# Transport cross section of a metal cluster on graphene: response to energy, radius and potential

## Result

A metal cluster that dopes graphene locally is modelled as a disc of radius $R$ with constant potential energy $V$, and $V=0$ outside. The potential acts equally on both sublattices and does not couple the valleys. In one valley

$$H=\hbar v\,\boldsymbol\sigma\cdot\mathbf k+V(r),\qquad E=\hbar vk>0 .$$

The total angular momentum is $\hbar j$ with $j=m+\tfrac12$ and integer $m$. The phase shift $\delta_j$ is the phase added to the asymptotic radial wave, so that $\cos(kr-m\pi/2-\pi/4)$ becomes $\cos(kr-m\pi/2-\pi/4+\delta_j)$. Cross sections in two dimensions are lengths:

$$\sigma_{\rm tot}=\frac4k\sum_j\sin^2\delta_j,\qquad \sigma_{\rm tr}=\frac2k\sum_j\sin^2(\delta_j-\delta_{j+1}). \tag{1}$$

The sums run over all positive and negative half-integers. For every circular scalar potential of finite range, $\delta_j=\delta_{-j}$ modulo $\pi$, and the amplitude for backscattering vanishes, $f(\pi)=0$.

For the disc, define

$$x=kR,\qquad u=\frac{VR}{\hbar v},\qquad \rho(u)=\frac{J_1(u)}{J_0(u)},\qquad \Lambda=\ln\frac2x-\gamma_E ,$$

where $\gamma_E$ is Euler's constant. Let $x\to0$ at fixed $u\neq0$, with $J_m(u)\neq0$ for all $m\ge0$. Then

$$\delta_{\pm1/2}\simeq-\frac{\pi}{2}x\,\rho(u),\qquad \sigma_{\rm tr}\simeq\pi^2kR^2\rho(u)^2 . \tag{2}$$

Near the first positive zero $j_{0,1}$ of $J_0$, this law is replaced by a resonance:

$$\sigma_{\rm tr}\simeq\frac4k\,\frac{(\pi x/2)^2}{(u-u_r)^2+(\pi x/2)^2},\qquad u_r=j_{0,1}+x(1+\Lambda). \tag{3}$$

## Question

A cluster of radius $R=$ 2 nm lies on graphene. The electron energy is $E=$ 5 meV. The model assumes $V=$ 0.2 eV and $v=$ 10⁶ m/s. Since $0<E<V$, the region below the cluster is locally hole doped.

How does $\sigma_{\rm tr}$ respond when

1. $E$ is doubled;
2. $R$ is doubled;
3. the sign of $V$ is reversed;
4. $V$ is raised to the first resonance;
5. $E$ is doubled after step 4, with that resonant $V$ held fixed?

Changes 1 to 4 each start from the original state. Parameters that are not named stay fixed.

## Prediction by reasoning

**1. Energy: increase, by a factor of 2.** In (2), $u$ does not contain $E$. The cross section is proportional to $k$, hence to $E$.

**2. Radius: increase, by more than a factor of 16.** The explicit $R^2$ gives a factor of 4. The parameter $u$ also doubles. As shown below, $\rho(u)/u$ increases between $0$ and $j_{0,1}$, so $\rho(2u)>2\rho(u)$ while $2u<j_{0,1}$. Squaring supplies a further factor greater than 4.

**3. Sign of the potential: no change in leading order, an increase in the next.** Equation (2) is even in $u$. The phase shift changes sign, but its square does not. The next order distinguishes the two signs. For $0<u<j_{0,1}$,

$$\frac{\sigma_{\rm tr}(-u)}{\sigma_{\rm tr}(u)}\simeq1+4x\left[\frac{\rho'(u)-\frac12}{\rho(u)}+\Lambda\rho(u)\right]. \tag{4}$$

Both terms in the bracket are positive when $\Lambda>0$, so the attractive disc has the larger cross section.

**4. Potential at resonance: increase to $4/k$.** As $u$ approaches $j_{0,1}$, the denominator of $\rho$ tends to zero. Equation (3) replaces the divergence of (2) by the finite maximum $4/k$. Relative to the original state the factor is $4/[\pi x\rho(u)]^2$.

**5. Energy at resonance: decrease, to less than one half.** The maximum $4/k$ halves. The resonance also moves to another $u$, while the potential stays where it was. With $x$ and $\Lambda$ taken before the doubling, the displacement is

$$u_r(2x)-u_r(x)=x(1+\Lambda-2\ln2),$$

and the new half-width is $\pi x$. Equation (3) gives the factor

$$\frac12\left[1+\left(\frac{1+\Lambda-2\ln2}{\pi}\right)^2\right]^{-1}. \tag{5}$$

The response to energy thus has opposite signs in changes 1 and 5.

## Prediction by calculation

The original state has $x=$ 0.0152, $u=$ 0.608 and $\Lambda=$ 4.30. Equation (2) gives $\sigma_{\rm tr}=$ 0.0305 nm. The phase shifts of the disc, equation (8) below, inserted in (1) give 0.0290 nm. These sums include $m=0$ to $2$ and their partners of negative $j$.

The first zero is $j_{0,1}=$ 2.405. Equation (3) puts the resonance at $V=$ 0.8180 eV. The condition $\delta_{1/2}=\pi/2$ modulo $\pi$, solved with (8), puts it at 0.8176 eV. The latter value is used for changes 4 and 5 in the last column.

| Change | Reference state | Factor from (2)–(5) | Factor from partial-wave sum |
|---|---|---:|---:|
| 1. $E\to2E$ | original | 2 | 1.93 |
| 2. $R\to2R$ | original | 22.6 | 19.5 |
| 3. $V\to-V$ | original | 1.10 | 1.10 |
| 4. $V$ to resonance | original | 1.73 × 10⁴ | 1.81 × 10⁴ |
| 5. $E\to2E$ at fixed resonant $V$ | result of 4 | 0.196 | 0.194 |

The partial-wave sums confirm all five predicted directions. They also confirm the bounds of 16 for change 2 and one half for change 5. At resonance the cross section is 527 nm. These values belong to the model with the assumed $V$ and $v$.

Changes 1 and 5, the doubling of $E$ away from resonance and at resonance, are steps along the two partial-wave curves of $\sigma_{\rm tr}$ against energy, drawn for $R=$ 2 nm with $V$ fixed at 0.2 eV and at 0.8176 eV. From the marked original energy upwards, the curve for the original potential rises, while the one for the resonant potential falls away from the maximum $4/k$, which it reaches at that energy.

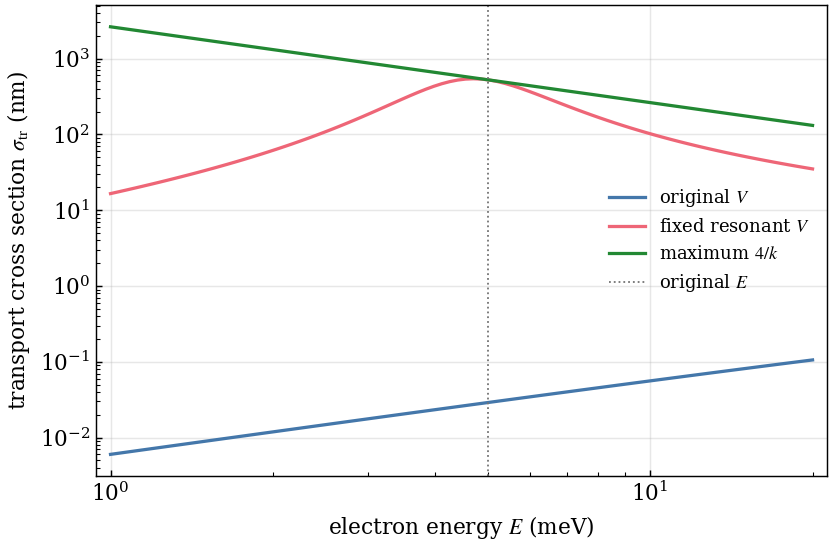

## Proof of the cross sections

Write a partial wave as

$$\psi_m=\begin{pmatrix}F(r)e^{im\varphi}\\ iG(r)e^{i(m+1)\varphi}\end{pmatrix}.$$

With $\kappa(r)=[E-V(r)]/(\hbar v)$, the Dirac equation becomes

$$F'-\frac mrF=-\kappa G,\qquad G'+\frac{m+1}{r}G=\kappa F. \tag{6}$$

For $V=0$ the regular solution is $F=J_m(kr)$, $G=J_{m+1}(kr)$. A plane wave along $x$ with spinor $(1,1)/\sqrt2$ is the sum of these solutions with coefficients $i^m/\sqrt2$.

Scattering multiplies each outgoing part by $e^{2i\delta_j}$ and leaves the incoming part unchanged. The scattered wave at large $r$ is therefore

$$\frac{f(\varphi)}{\sqrt{2r}}e^{ikr}\begin{pmatrix}1\\e^{i\varphi}\end{pmatrix},\qquad f(\varphi)=\frac{1}{\sqrt{2\pi ik}}\sum_m a_me^{im\varphi},$$

with $a_m=e^{2i\delta_{m+1/2}}-1$. Incident and scattered spinors carry the same speed $v$, so $d\sigma/d\varphi=|f|^2$.

Integration over the angle gives $\sigma_{\rm tot}=k^{-1}\sum_m|a_m|^2$. Since $|a_m|^2=4\sin^2\delta_j$, the first formula in (1) follows. With the weight $1-\cos\varphi$,

$$\sigma_{\rm tr}=\frac1k\left[\sum_m|a_m|^2-\operatorname{Re}\sum_ma_ma_{m+1}^*\right]
=\frac1{2k}\sum_m|a_m-a_{m+1}|^2 .$$

Here $|a_m-a_{m+1}|^2=4\sin^2(\delta_j-\delta_{j+1})$, which gives the second formula.

## Proof that backscattering vanishes

If $(F,G)$ solves (6) for $m$, then $(G,-F)$ solves it for $-m-1$, with the same $V(r)$. Regularity at the origin is preserved. The change $m\to-m-1$ is $j\to-j$. Comparison of the asymptotic phases gives $\delta_{-j}=\delta_j$ modulo $\pi$, hence $a_{-m-1}=a_m$.

At $\varphi=\pi$, the two members of each pair have weights $(-1)^m$ and $(-1)^{-m-1}=-(-1)^m$. They cancel, so $f(\pi)=0$.

The same symmetry removes the term $j=-\tfrac12$ from the transport sum. The remaining terms are equal in pairs:

$$\sigma_{\rm tr}=\frac4k\sum_{m\ge0}\sin^2(\delta_{m+1/2}-\delta_{m+3/2}). \tag{7}$$

## Proof of the disc laws

Inside the disc $F=J_m(qr)$ and $G=J_{m+1}(qr)$ up to a common factor, with $qR=x-u$. Outside, $F=J_m(kr)\cos\delta-Y_m(kr)\sin\delta$, and $G$ has the same form with $m+1$. Continuity of $G/F$ at $R$ gives

$$\tan\delta_{m+1/2}=\frac{J_m(x)J_{m+1}(qR)-J_{m+1}(x)J_m(qR)}{Y_m(x)J_{m+1}(qR)-Y_{m+1}(x)J_m(qR)}. \tag{8}$$

**Small $x$.** For $m\ge0$ and $J_m(u)\neq0$, the leading terms of the Bessel functions yield

$$\tan\delta_{m+1/2}\simeq-\frac{\pi}{(m!)^2}\left(\frac x2\right)^{2m+1}\frac{J_{m+1}(u)}{J_m(u)} .$$

The case $m=0$ is of order $x$, and $m=1$ is of order $x^3$. Equation (7) then reduces to $\sigma_{\rm tr}\simeq(4/k)\sin^2\delta_{1/2}$, which proves (2). In the same limit $\sigma_{\rm tot}\simeq(8/k)\sin^2\delta_{1/2}$, twice the transport cross section.

**Growth with radius.** The product $J_0(u)=\prod_s(1-u^2/j_{0,s}^2)$ over the positive zeros, together with $J_0'=-J_1$, gives

$$\frac{\rho(u)}u=\sum_s\frac{2}{j_{0,s}^2-u^2}.$$

Every term increases for $0<u<j_{0,1}$. This proves the bound used in change 2. Since $\rho(u)/u\to\tfrac12$ as $u\to0$, it also gives $\rho(u)/u>\tfrac12$. Then $\rho'=\rho/u+u(\rho/u)'>\tfrac12$, as used in change 3.

**Sign of the potential.** Keep the next terms of (8) for $m=0$, using $Y_0(x)\simeq-2\Lambda/\pi$ and $Y_1(x)\simeq-2/(\pi x)$:

$$\tan\delta_{1/2}\simeq\frac{\pi x}{2}\,\frac{\rho(qR)-x/2}{1-x\Lambda\rho(qR)} .$$

For the potentials $\mp|V|$ put $qR=x\pm|u|$. Since $\rho$ is odd,

$$\tan\delta_{1/2}\simeq\pm\frac{\pi x}{2}\,\frac{\rho(|u|)\pm x[\rho'(|u|)-\frac12]}{1\mp x\Lambda\rho(|u|)} .$$

The upper sign is the attractive disc. The squared ratio of the two expressions, expanded to first order in the corrections, is (4).

**Resonance.** Let $w=-qR=u-x$ lie near $j_{0,1}$, where $J_0(w)\simeq-J_1(j_{0,1})(w-j_{0,1})$. Equation (8) becomes

$$\tan\delta_{1/2}\simeq\frac{\pi x/2}{w-j_{0,1}-x\Lambda}=\frac{\pi x/2}{u-u_r}.$$

The functions $J_m$ with $m\ge1$ do not vanish at $j_{0,1}$, so the other shifts remain of order $x^3$ or smaller. Inserting $\sin^2\delta=\tan^2\delta/(1+\tan^2\delta)$ in $\sigma_{\rm tr}\simeq(4/k)\sin^2\delta_{1/2}$ proves (3). Replacing $x$ by $2x$ and $\Lambda$ by $\Lambda-\ln2$ at fixed $u=u_r(x)$ proves (5).